Additivity of diffusion and reaction exposures in a stagnant gap

1. Premises and conventions

I want the time that one half-cycle of atomic layer deposition needs to fill a fraction q of the reactive sites when the precursor must first diffuse across a layer of gas. I put the surface at z = 0 and the supply plane at z = d. The concentration c(z,t) counts precursor molecules per unit volume, and cₛ(t) = c(0,t) is its value at the surface. I count the flux J into the surface as positive. By exposure I mean the time integral of a concentration; multiplying it by k_B T, with k_B the Boltzmann constant, converts it to pressure times time.

My premises are these.

P1. The gas is ideal, at rest relative to the surface, and at uniform temperature T and total pressure P. The gap is wide compared with the mean free path. The precursor is dilute, does not react in the gas, and moves along z by Fick's law with a constant diffusion coefficient D.

P2. From t = 0 onward the supply plane is held at the concentration c₀.

P3. The surface is flat and carries Nₛ equivalent sites per unit area, all empty at t = 0. Each reaction consumes one molecule and fills one site irreversibly, and by-products take no further part. A molecule that strikes the surface reacts with probability β(1−q), where β is the reaction probability on the empty surface.

P4. The probability β is small compared with 1, and I take the rate of impacts to be that of a Maxwellian gas of concentration cₛ.

P5. The gas film is quasi-steady: at each instant its profile is the steady one that belongs to the current coverage.

In section 7 I remove P5 and bound the change that follows. For a spatial reactor I identify t with the residence time L/u of a surface patch that crosses a supply zone of length L at speed u, and I take P1 and P2 to hold for the gas above that patch.

2. The surface law

For molecules of mass m, the velocity component w toward the surface has the normalised distribution

f(w) = √(m/(2πk_B T)) exp(−mw²/(2k_B T)).

The number of impacts per unit area and time is cₛ times the integral of w f(w) over positive w, which is

cₛ √(k_B T/(2πm)) = cₛ v̄/4, with v̄ = √(8k_B T/(πm)).

Here v̄ is the mean molecular speed. I multiply by the reaction probability of P3 and define the uptake velocity of the empty surface,

k = β v̄/4.  (1)

Since every molecule taken up fills one site,

J = Nₛ dq/dt = k(1−q)cₛ.  (2)

This is first-order Langmuir uptake with the velocity k(1−q). It contains the concentration at the surface, which I still have to connect to the supply.

3. The flux across the gap

By P1, conservation of molecules in the gas gives

∂c/∂t = D ∂²c/∂z², with J = D ∂c/∂z at z = 0.  (3)

The sign in the second relation follows from my convention: a concentration that rises with z drives molecules toward the surface. Under P5 I drop the time derivative. The profile is then the straight line c = cₛ + (c₀ − cₛ)z/d, and

J = (D/d)(c₀ − cₛ).  (4)

The same J appears in (2) and (4), because the molecules that diffusion delivers are the ones that the surface consumes. For q < 1 I solve each equation for its concentration term:

c₀ − cₛ = J d/D,

cₛ = J/[k(1−q)].

Adding the two eliminates cₛ and gives

J = c₀ / [d/D + 1/(k(1−q))].  (5)

The denominator is the sum of a constant transport resistance d/D and a reaction resistance 1/(k(1−q)) that grows as the sites fill. Their ratio on the empty surface is the Damköhler number, Da = kd/D. Putting (5) back into the expression for cₛ, I find

cₛ/c₀ = 1/[1 + Da(1−q)].  (6)

The surface therefore starts at the concentration c₀/(1 + Da) and approaches the supply concentration as q approaches 1.

4. The time to a given coverage

The flux (5) is positive for q < 1, so q rises monotonically and I may use it as the independent variable. From J = Nₛ dq/dt,

dt/dq = (Nₛ/c₀) [d/D + 1/(k(1−q))].

I integrate from the empty surface to the coverage q. The constant term gives q d/D. The integral of 1/(1−q′) over q′ from 0 to q is −ln(1−q). Hence

t = (Nₛ/c₀) [q d/D + (1/k) ln(1/(1−q))].  (7)

This is the result I was after, valid under P1 to P5 for 0 ≤ q < 1. Both terms in the bracket are inverse velocities and Nₛ/c₀ is a length, so the product is a time. With the two time constants

τ_D = Nₛd/(c₀D) and τ_R = Nₛ/(c₀k),

whose ratio τ_D/τ_R is Da, it reads

t = τ_D q + τ_R ln(1/(1−q)).  (8)

The formal limit k → ∞ at fixed q leaves τ_D q, the time needed to deliver Nₛq molecules per unit area to a perfect sink. The limit D → ∞ leaves τ_R ln(1/(1−q)), the time needed by a surface that sees c₀ throughout. At any Da the full time is the sum of these two limiting times. It follows that the larger of the two, taken alone, underestimates t by a factor of at most 2.

5. Why the exposures add

The supplied exposure is E = c₀t. Writing c₀ = (c₀ − cₛ) + cₛ splits it into two parts, and I can integrate each from 0 to t without knowing how q depends on time. From (4) and J = Nₛ dq/dt,

E_D = ∫(c₀ − cₛ) dt = (d/D) ∫J dt = Nₛ q d/D.  (9)

From (2), after division by k(1−q),

E_R = ∫cₛ dt = (Nₛ/k) ∫dq/(1−q) = (Nₛ/k) ln(1/(1−q)).  (10)

Thus E = E_D + E_R, which is (7) again. The part E_R is the exposure that the surface receives, and it does not contain d or D. The part E_D is the exposure lost across the gap, and it does not contain k. Neither contains c₀, so doubling the supply concentration halves the time to any coverage.

The argument used the proportionality of the uptake to cₛ, and a counterexample shows that I cannot drop this premise. Suppose the uptake were J = κ(1−q)cₛ², and choose the constant κ so that κc₀ = D/d. On the empty surface the reduced flux j = Jd/(Dc₀) then obeys j = (1−j)², whose root between 0 and 1 is (3 − √5)/2. The initial slope dt/dq is τ_D/j = τ_D(3 + √5)/2. Each of the two limiting problems has the initial slope τ_D in this case, so their sum, 2τ_D, falls short of the true slope.

6. Coverage against time, and the balance of the terms

To invert (8) I set y = 1−q and s = t/τ_R, so that s = Da(1−y) − ln y. Rearranging gives ln y + Da y = Da − s. I exponentiate and multiply by Da:

(Da y) exp(Da y) = Da exp(Da − s).

The right side is positive, so the solution is given by the principal branch of the Lambert function W, defined by W(x) exp(W(x)) = x:

q = 1 − W(Da exp(Da − s))/Da.  (11)

Equation (8) can also be written as 1−q = exp(−(t − τ_D q)/τ_R). Since q lies between 0 and 1,

exp(−t/τ_R) ≤ 1−q ≤ exp(−(t − τ_D)/τ_R).  (12)

The ratio of 1−q to the upper bound is exp(−Da(1−q)), which tends to 1 at saturation. The late part of the saturation curve is therefore the purely kinetic exponential, delayed by τ_D.

The ratio of the transport term to the kinetic term is

E_D/E_R = Da q / ln(1/(1−q)).

The series ln(1/(1−q))/q = 1 + q/2 + q²/3 + … increases with q and diverges as q → 1. The ratio consequently falls from Da on the empty surface to zero at saturation. If Da < 1, the kinetic term is the larger one at every coverage. For a chosen target q, the terms are equal at the gap

d* = (D/k) ln(1/(1−q))/q,  (13)

and transport takes the larger share when d exceeds d*.

7. Removing the quasi-steady premise

I now keep P1 to P4, use the full diffusion equation (3), and let the gap be free of precursor at t = 0. I define the weighted content of the gap,

M(t) = ∫(d − z) c(z,t) dz, with z running from 0 to d.

I differentiate, insert (3) and integrate by parts once. The boundary term vanishes at z = d because of the weight, and equals −Jd at z = 0. The remaining integral is D times the integral of ∂c/∂z. So

dM/dt = −Jd + D(c₀ − cₛ).  (14)

I divide by D and integrate over time with M(0) = 0. The integral of J is Nₛq. The integral of cₛ is still given by (10), which used the surface law and not P5. Solving for t, I obtain

t = τ_D q + τ_R ln(1/(1−q)) + M(t)/(Dc₀).  (15)

Both terms of (8) survive unchanged, and storage of precursor in the gas adds a third.

To bound it I need the range of c. Equation (10) gives 1−q = exp(−kE_R/Nₛ), which is positive. By the maximum principle for the diffusion equation, the extreme values of c occur at the initial time or on one of the two planes. The initial value is 0 and the supply value is c₀. A maximum above c₀ would have to lie at z = 0 and have ∂c/∂z ≤ 0 there, but the condition D ∂c/∂z = k(1−q)cₛ makes that slope positive. A negative minimum at z = 0 would need ∂c/∂z ≥ 0, but the same condition makes the slope negative. Hence 0 ≤ c ≤ c₀, and so 0 ≤ M ≤ c₀d²/2. Writing t_qs for the quasi-steady time (7), I have

t_qs ≤ t ≤ t_qs + d²/(2D).  (16)

Equation (7) is thus a lower bound on the time to coverage q for an initially empty gap, and it falls short by at most d²/(2D). A sufficient condition for using P5 is that d²/(2D) be small compared with t_qs.

8. Numerical illustration: water vapour at atmospheric pressure

I take the water half-cycle on a model gate-oxide surface, with reaction probability β = 0.0001 at a total pressure of 1 atm. The other conditions are T = 450 K, a gap d = 0.5 mm and a water mole fraction x₀ = 0.0002 at the supply plane. The molecular mass is 18 amu. I assume D = 0.5 cm²/s for water in the carrier gas and Nₛ = 5 sites per nm². These two are round parameters of the model, and the results below are the model's.

The water partial pressure at the supply is p₀ = x₀P = 20.3 Pa, so c₀ = p₀/(k_B T) = 3.26 × 10²¹ m⁻³. The mean speed is 728 m/s, and (1) gives k = 1.82 cm/s. The length 3D/v̄, which I take as the model's mean free path, is 206 nm. The gap is more than a thousand times wider, in keeping with P1.

The time constants are τ_D = 15.3 ms and τ_R = 84.3 ms, and Da = 0.182. By (6) the surface initially sees a fraction 0.846 of the supply concentration. Equation (8) gives, as transport term plus kinetic term:

q = 0.5: 7.7 ms + 58.4 ms, in total 66.1 ms

q = 0.9: 13.8 ms + 194.1 ms, in total 207.9 ms

q = 0.99: 15.2 ms + 388.1 ms, in total 403.3 ms

q = 0.999: 15.3 ms + 582.2 ms, in total 597.5 ms

The kinetic term is the larger in every line, as Da < 1 requires.

For the target q = 0.99, the supplied exposure is p₀t = 8.17 Pa·s, of which transport accounts for 3.8 %. The storage term in (15) is at most d²/(2D) = 2.5 ms, or 0.62 % of the quasi-steady time. With a supply zone of length L = 40 mm, the quasi-steady time allows substrate speeds up to 9.9 cm/s.

For the same target, halving d shortens the quasi-steady time by 1.9 %, whereas doubling β shortens it by 48 %.

The gap d is varied in the figure, which shows the time to q = 0.99 and its two terms with all other conditions as above. The kinetic term stays at 388.1 ms, while the transport term grows in proportion to d and overtakes it at d* = 12.8 mm. The upper bound in (16) nearly coincides with t_qs for narrow gaps, but at d* it is already 3.1 times t_qs, so there it no longer guarantees that P5 is accurate.

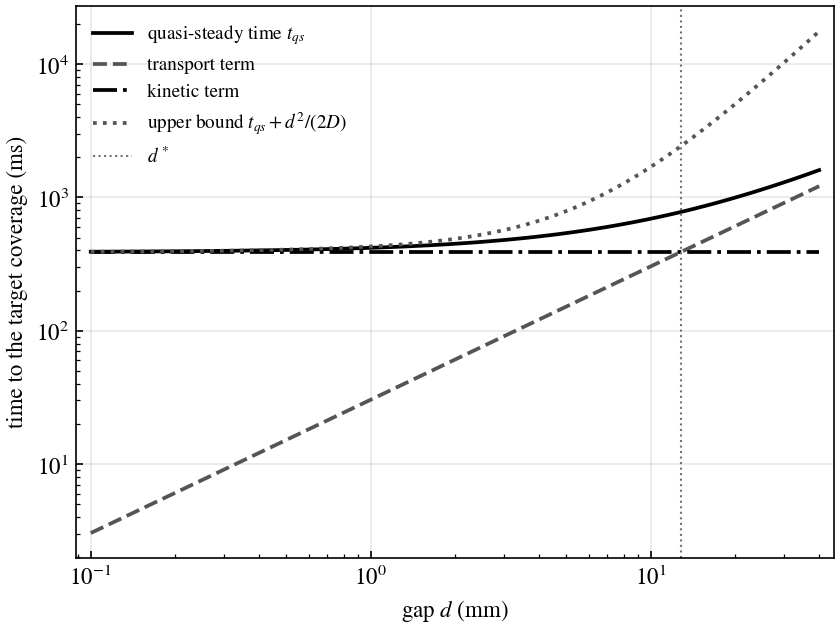

